# Localisation in vibrational state space: the Logan–Wolynes criterion

A molecule excited to one vibrational state either keeps a finite share of its probability there or loses it to other states through anharmonic coupling. The second case is intramolecular vibrational redistribution (IVR). We derive the boundary between the two cases and the IVR rate, first from Green functions and a Laplace transform, then from probability flow and a drift–diffusion equation.

## Model and conventions

A state $j$ is a set of occupation numbers of the harmonic modes and has energy $\varepsilon_j$. Anharmonic terms connect states through real matrix elements. The order $Q$ of a coupling is the total number of quanta that it creates and destroys. The local density $\rho_Q$ is the number of states per unit energy coupled directly to a given state at order $Q$.

Let $p_Q(V)$ be the probability density of the coupling magnitude $V=|V_Q|$. Define the coupling spectrum $w(V)=\sum_Q\rho_Q\,p_Q(V)$ and two of its moments, both taken to be finite:

$$A=\int_0^\infty wV\,dV=\sum_Q\langle|V_Q|\rangle\rho_Q,\qquad B=\int_0^\infty wV^2\,dV=\sum_Q\langle V_Q^2\rangle\rho_Q .$$

$A$ is a pure number and $B$ is an energy. We abbreviate

$$T=\frac{2\pi}{3}A^2,\qquad \Gamma=\pi B .$$

We probe the system at energy $E$ and give every state a small damping $\eta>0$, which is sent to zero at the end. Coupling adds a half-width $\Delta_j$ to state $j$, corresponding to a population loss rate $2\Delta_j/\hbar$. Four premises define the model.

**P1. Cayley tree.** The network of couplings has no closed loops. Each state, a parent, couples to daughters $k$, and each daughter heads a separate branch.

**P2. Random detunings.** The detunings $x_k$ of the daughters from $E$, including the level shifts caused by their branches, form independent Poisson processes of uniform density $\rho_Q$ on the whole real axis. The couplings $V_k$ are independent of each other and of the detunings.

**P3. Most-probable-value closure.** All daughters are assigned the same half-width $\Delta_*$, so their total damping is $\mu=\eta+\Delta_*$. Self-consistency requires $\Delta_*$ to equal the position of the maximum of the parent's probability density $P(\Delta)$.

**P4. Coupling spectrum, used for the flowing side.** The couplings are spread uniformly in $\ln V$ below a Gaussian cutoff $v$:

$$w(V)=\frac{g}{V}\,e^{-V^2/v^2}.$$

Here $g$ counts states per unit energy and per unit of $\ln V$. This spectrum contains infinitely many weak couplings, but its moments are finite:

$$A=\frac{\sqrt\pi}{2}gv,\qquad B=\frac{gv^2}{2},\qquad \Gamma=\sqrt\pi\,Av. \tag{1}$$

We call the states **localised** if $\Delta_*/\eta$ stays finite as $\eta\to0$. If $\Delta_*$ itself tends to a positive limit, energy flows, and we define $k_{\rm IVR}=2\Delta_*/\hbar$.

## Route 1: Green functions and a Laplace transform

### The self-energy on the tree

Write the diagonal Green function as $G_j=(E+i\eta-\varepsilon_j-\Sigma_j)^{-1}$, with self-energy $\Sigma_j=\mathrm{Re}\,\Sigma_j-i\Delta_j$. By P1, each branch can be eliminated separately from the linear equations for $G_j$. This gives $\Sigma_j=\sum_kV_k^2G_k$, where $G_k$ belongs to the branch with the parent removed. By P3, $G_k=1/(x_k+i\mu)$, and the imaginary part is

$$\Delta=\sum_k\frac{V_k^2\,\mu}{x_k^2+\mu^2}. \tag{2}$$

Each Lorentzian integrates over $x_k$ to $\pi V_k^2$. The mean of $\Delta$ is therefore $\Gamma$ for every $\mu$, which gives the golden-rule rate $k_{\rm GR}=2\pi B/\hbar$. Since the mean does not respond to $\mu$, the transition has to be found from the shape of $P(\Delta)$.

Campbell's theorem gives the Laplace transform of a sum over Poisson points. With P2 it reads $\langle e^{-s\Delta}\rangle=e^{-\Phi(s)}$, where

$$\Phi(s)=\int_0^\infty dV\,w(V)\int_{-\infty}^{\infty}dx\left[1-\exp\left(-\frac{sV^2\mu}{x^2+\mu^2}\right)\right]. \tag{3}$$

### The localised side

In a localised solution, $\mu$ vanishes in proportion to $\eta$. To find the distribution of $\Delta/\mu$, take $\mu\to0$ at fixed $s\mu$, which removes $\mu^2$ from the denominator in (3). The integral $\int_{-\infty}^{\infty}(1-e^{-b/x^2})\,dx=2\sqrt{\pi b}$, with $b=s\mu V^2$, is linear in $V$. The couplings thus enter through $A$:

$$\Phi(s)=2\sqrt{\lambda s},\qquad \lambda=\pi A^2\mu=\tfrac{3}{2}\mu T .$$

To invert the transform, use

$$\int_0^\infty\Delta^{-3/2}e^{-\lambda/\Delta-s\Delta}\,d\Delta=\sqrt{\frac{\pi}{\lambda}}\;e^{-2\sqrt{\lambda s}}. \tag{4}$$

The result is the Lévy density

$$P(\Delta)=\sqrt{\frac{\lambda}{\pi}}\;\Delta^{-3/2}e^{-\lambda/\Delta}. \tag{5}$$

Its logarithmic derivative, $-3/(2\Delta)+\lambda/\Delta^2$, vanishes at $\Delta=2\lambda/3=T\mu$. The closure becomes $\Delta_*=T(\eta+\Delta_*)$, so

$$\frac{\Delta_*}{\eta}=\frac{T}{1-T}. \tag{6}$$

This ratio is positive and finite for $T<1$ and diverges at $T=1$, where the localised solution ends.

### The flowing side

Now keep $\mu$ finite and insert P4 into (3). The integral over $V$ is of Frullani type:

$$\int_0^\infty\frac{g}{V}e^{-V^2/v^2}\left(1-e^{-bV^2}\right)dV=\frac{g}{2}\ln(1+bv^2).$$

Here $b=s\mu/(x^2+\mu^2)$. The remaining integral follows from $\int_{-\infty}^{\infty}\ln[(x^2+a^2)/(x^2+\mu^2)]\,dx=2\pi(a-\mu)$, with $a^2=\mu^2+s\mu v^2$. Using (1),

$$\Phi(s)=\pi g\left(\sqrt{\mu^2+s\mu v^2}-\mu\right)=2\sqrt\lambda\left(\sqrt{s+\frac{\lambda}{\Gamma^2}}-\frac{\sqrt\lambda}{\Gamma}\right).$$

Shifting $s$ by $\lambda/\Gamma^2$ in (4) inverts this transform and gives the inverse Gaussian density

$$P(\Delta)=\sqrt{\frac{\lambda}{\pi}}\;\Delta^{-3/2}\exp\left[-\frac{\lambda(\Delta-\Gamma)^2}{\Gamma^2\Delta}\right]. \tag{7}$$

Its maximum satisfies $-3/(2\Delta)+\lambda/\Delta^2-\lambda/\Gamma^2=0$. With $\lambda=\tfrac{3}{2}(\eta+\Delta_*)T$, the closure is

$$\frac{\Delta_*}{\eta+\Delta_*}=T\left(1-\frac{\Delta_*^2}{\Gamma^2}\right). \tag{8}$$

Between $\Delta_*=0$ and $\Gamma$, the left side rises from zero and the right side falls to zero, so there is one root. For $T<1$ it reduces to (6) as $\eta\to0$. For $T>1$, the left side being below 1 forces $\Delta_*^2>\Gamma^2(1-1/T)$. The left side then tends to 1 as $\eta\to0$, and $\Delta_*\to\Gamma\sqrt{1-1/T}$.

As $T$ increases, the root $\Delta_*/\Gamma$ of (8) passes from one regime to the other, as the figure shows for fixed dampings $\eta/\Gamma$ of 0.01, 0.001 and 1 × 10⁻⁴. Well below $T=1$ the half-width falls in proportion to $\eta$, whereas well above it the curves merge at a value that is independent of $\eta$ and lies below the golden-rule half-width $\Gamma$. The rise near $T=1$ becomes steeper as the damping is reduced.

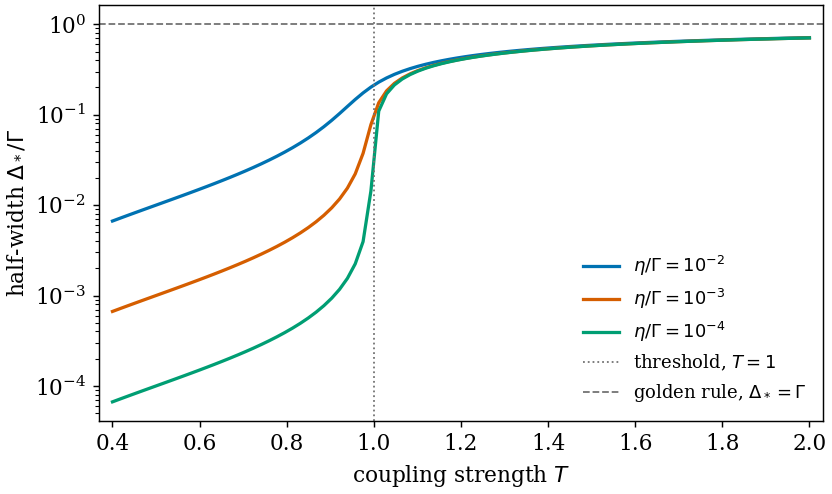

With P4, the transition therefore lies at

$$\boxed{T=\frac{2\pi}{3}\Big[\sum_Q\langle|V_Q|\rangle\rho_Q\Big]^2=1} \tag{9}$$

and above it

$$\boxed{k_{\rm IVR}=\sqrt{1-\frac1T}\;\frac{2\pi}{\hbar}\sum_Q\langle V_Q^2\rangle\rho_Q .} \tag{10}$$

## Route 2: probability flow and drift–diffusion

### The loss through one daughter

Let the parent amplitude $c_j$ oscillate steadily as $e^{-iEt/\hbar}$. By P1 and P3, each daughter is a damped oscillator driven by its parent:

$$i\hbar\,\dot c_k=(E-x_k-i\mu)\,c_k+V_kc_j .$$

In the steady state, $|c_k|^2=V_k^2|c_j|^2/(x_k^2+\mu^2)$. The daughter loses probability at the rate $2\mu|c_k|^2/\hbar$, and the parent has to supply it. Equating the total supply to $2\Delta|c_j|^2/\hbar$ shows that $\Delta$ is a sum of contributions $y_k=V_k^2\mu/(x_k^2+\mu^2)$.

### Counting the contributions

A daughter contributes more than $y$ if $|x|<\sqrt{V^2\mu/y-\mu^2}$. By P2, the mean number of such daughters is

$$N(y)=2\int_{\sqrt{\mu y}}^\infty w(V)\sqrt{\frac{V^2\mu}{y}-\mu^2}\;dV .$$

The contributions form a Poisson process on the $y$ axis, with density $n(y)=-dN/dy$. In the localised limit, $\mu\to0$ at fixed $y/\mu$, the count becomes $N=2\sqrt{\mu/y}\,A$ for any spectrum, so

$$n(y)=A\sqrt\mu\;y^{-3/2}. \tag{11}$$

At finite $\mu$, differentiation gives

$$n(y)=\sqrt\mu\;y^{-3/2}\int_{\sqrt{\mu y}}^\infty\frac{w(V)\,V^2\,dV}{\sqrt{V^2-\mu y}} .$$

With P4, the substitution $r^2=V^2-\mu y$ turns the integral into $g\,e^{-\mu y/v^2}\int_0^\infty e^{-r^2/v^2}dr$. Hence

$$n(y)=A\sqrt\mu\;y^{-3/2}e^{-\mu y/v^2}. \tag{12}$$

### A transit time with the same statistics

We now construct a transport problem whose transit time is a sum with this same density of contributions. An auxiliary particle starts at $z=0$, drifts with velocity $u\ge0$, diffuses with coefficient $1/4$ and is absorbed at $z=L$. Its time variable is $y$, which has the dimension of energy. Its probability density $p(z,y)$ obeys

$$\frac{\partial p}{\partial y}=\frac{1}{4}\frac{\partial^2p}{\partial z^2}-u\frac{\partial p}{\partial z},\qquad p(L,y)=0 .$$

An image source, at the mirror image of the starting point in the absorber, enforces the boundary condition:

$$p=\frac{1}{\sqrt{\pi y}}\left[e^{-(z-uy)^2/y}-e^{4uL}\,e^{-(z-2{L}-uy)^2/y}\right].$$

The probability density of the transit time is the flux $-\tfrac{1}{4}\,\partial p/\partial z$ at the absorber:

$$f_L(y)=\frac{L}{\sqrt{\pi y^3}}\;e^{-(L-uy)^2/y}. \tag{13}$$

Cut the distance into $M$ equal segments. The motion has no memory, so the transit time is the sum of $M$ independent times, each with density $f_{L/M}$. As $M\to\infty$, the mean number of segments per unit delay $y$ tends to

$$\lim_{M\to\infty}Mf_{L/M}(y)=\frac{L}{\sqrt\pi}\;y^{-3/2}e^{-u^2y}. \tag{14}$$

By the Lévy–Khintchine theorem, a non-negative variable that can be split in this way for every $M$ is a constant plus a Poisson sum of contributions with this limiting density. The constant is zero, because (13) is positive at arbitrarily small $y>0$.

Expression (14) equals (12) if we choose

$$L=A\sqrt{\pi\mu},\qquad u=\frac{\sqrt\mu}{v},$$

and it equals (11) for the same $L$ with $u=0$. With these choices, the half-width $\Delta$ and the transit time have the same distribution.

### The peak of the flux

Setting the logarithmic derivative of (13) to zero gives $-3/(2y)+L^2/y^2-u^2=0$. By P3 the peak lies at $y=\Delta_*$, so

$$\Delta_*=\tfrac{2}{3}\left(L^2-u^2\Delta_*^2\right). \tag{15}$$

In the localised limit $u=0$, and $\Delta_*=\tfrac{2}{3}\pi A^2\mu=T(\eta+\Delta_*)$. Each generation of the tree thus multiplies the damping by $T$, and $\Delta_*/\eta=T+T^2+\dots$ converges for $T<1$. Its divergence at $T=1$ is criterion (9).

The flow balance also gives the meaning of this ratio. All probability leaving the parent is removed by the damping $\eta$ of its descendants, so their summed population is $(\Delta/\eta)|c_j|^2$. The parent's share of the total steady-state population is $\eta/(\eta+\Delta)$, which equals $1-T$ at $\Delta=\Delta_*$.

On the flowing side, (1) gives $L/u=\Gamma$, and (15) becomes $\Delta_*=T\mu(1-\Delta_*^2/\Gamma^2)$. For a positive $\Delta_*$ and $\eta\to0$, we have $\mu\to\Delta_*$, and division by $\Delta_*$ leaves

$$1=T\left(1-\frac{\Delta_*^2}{\Gamma^2}\right).$$

For $T>1$ the solution is $\Delta_*=\Gamma\sqrt{1-1/T}$. Multiplying by $2/\hbar$ and inserting $\Gamma=\pi B$ gives the rate (10).

## What each route assumes

The routes use different methods on the same model, and the premises enter as follows.

| Premise | Route 1 | Route 2 |
|---|---|---|
| P1, tree | Self-energy is a sum over branches | Each daughter is driven by one parent |
| P2, Poisson detunings | Campbell's theorem applies | Contributions form a Poisson process |
| P3, closure | Maximum of the inverted transform | Peak of the transit flux |
| P4, for the flowing side | Transform has a closed form | Cutoff is exponential and matches a constant drift |
| Further step | A Laplace transform fixes a distribution | Amplitudes are in a steady state; the Lévy–Khintchine theorem applies |

**The coefficient $2\pi/3$ belongs to P3.** Suppose the closure used the most probable value of $\ln\Delta$. We would then maximise $\Delta P(\Delta)$, which by (5) peaks at $2\lambda=3\mu T$, and the threshold would move to $T=1/3$. Both routes use P3, so their agreement does not test that choice.

**The end of the localised solution at $T=1$ does not need P4, but the derivation of the flowing solution and its rate does.** By Campbell's theorem, the variance of the sum (2) is $\pi C/(2\mu)$, with $C=\sum_Q\langle V_Q^4\rangle\rho_Q$. The variance of (7) is $\Gamma^3/(2\lambda)$. The two agree if $C=\pi B^3/A^2$, which P4 satisfies. Couplings of a single magnitude give $C=B^3/A^2$, so their distribution is not (7). Applying (10) to such a spectrum requires the added approximation of replacing $P(\Delta)$ by (7) with the same $A$ and $B$.

## Example: a model hydrocarbon process gas

Consider a C–H stretch state at 3000 cm⁻¹ in a model hydrocarbon, with energies quoted as wavenumbers (energy divided by $hc$). Take the spectrum P4 with an assumed cutoff $v$ of 0.5 cm⁻¹. By (1), $T=\pi^2g^2v^2/6$, so IVR sets in at $g=\sqrt6/(\pi v)$, or 1.56 states per cm⁻¹. The table gives the model's results for four assumed values of $g$.

| $g$ (states per cm⁻¹) | $T$ | $1/k_{\rm GR}$ (ps) | $k_{\rm IVR}/k_{\rm GR}$ | $1/k_{\rm IVR}$ (ps) |
|---|---|---|---|---|
| 1 | 0.411 | 6.76 | 0 | localised |
| 1.6 | 1.05 | 4.22 | 0.224 | 18.9 |
| 2.5 | 2.57 | 2.70 | 0.782 | 3.46 |
| 5 | 10.3 | 1.35 | 0.950 | 1.42 |

In the first row the golden-rule rate is finite, yet the state is localised and, at the most probable half-width, holds a share of 0.589 of the steady-state population at energy $E$. In the other three rows energy flows, and the rate rises towards the golden-rule value as $T$ grows.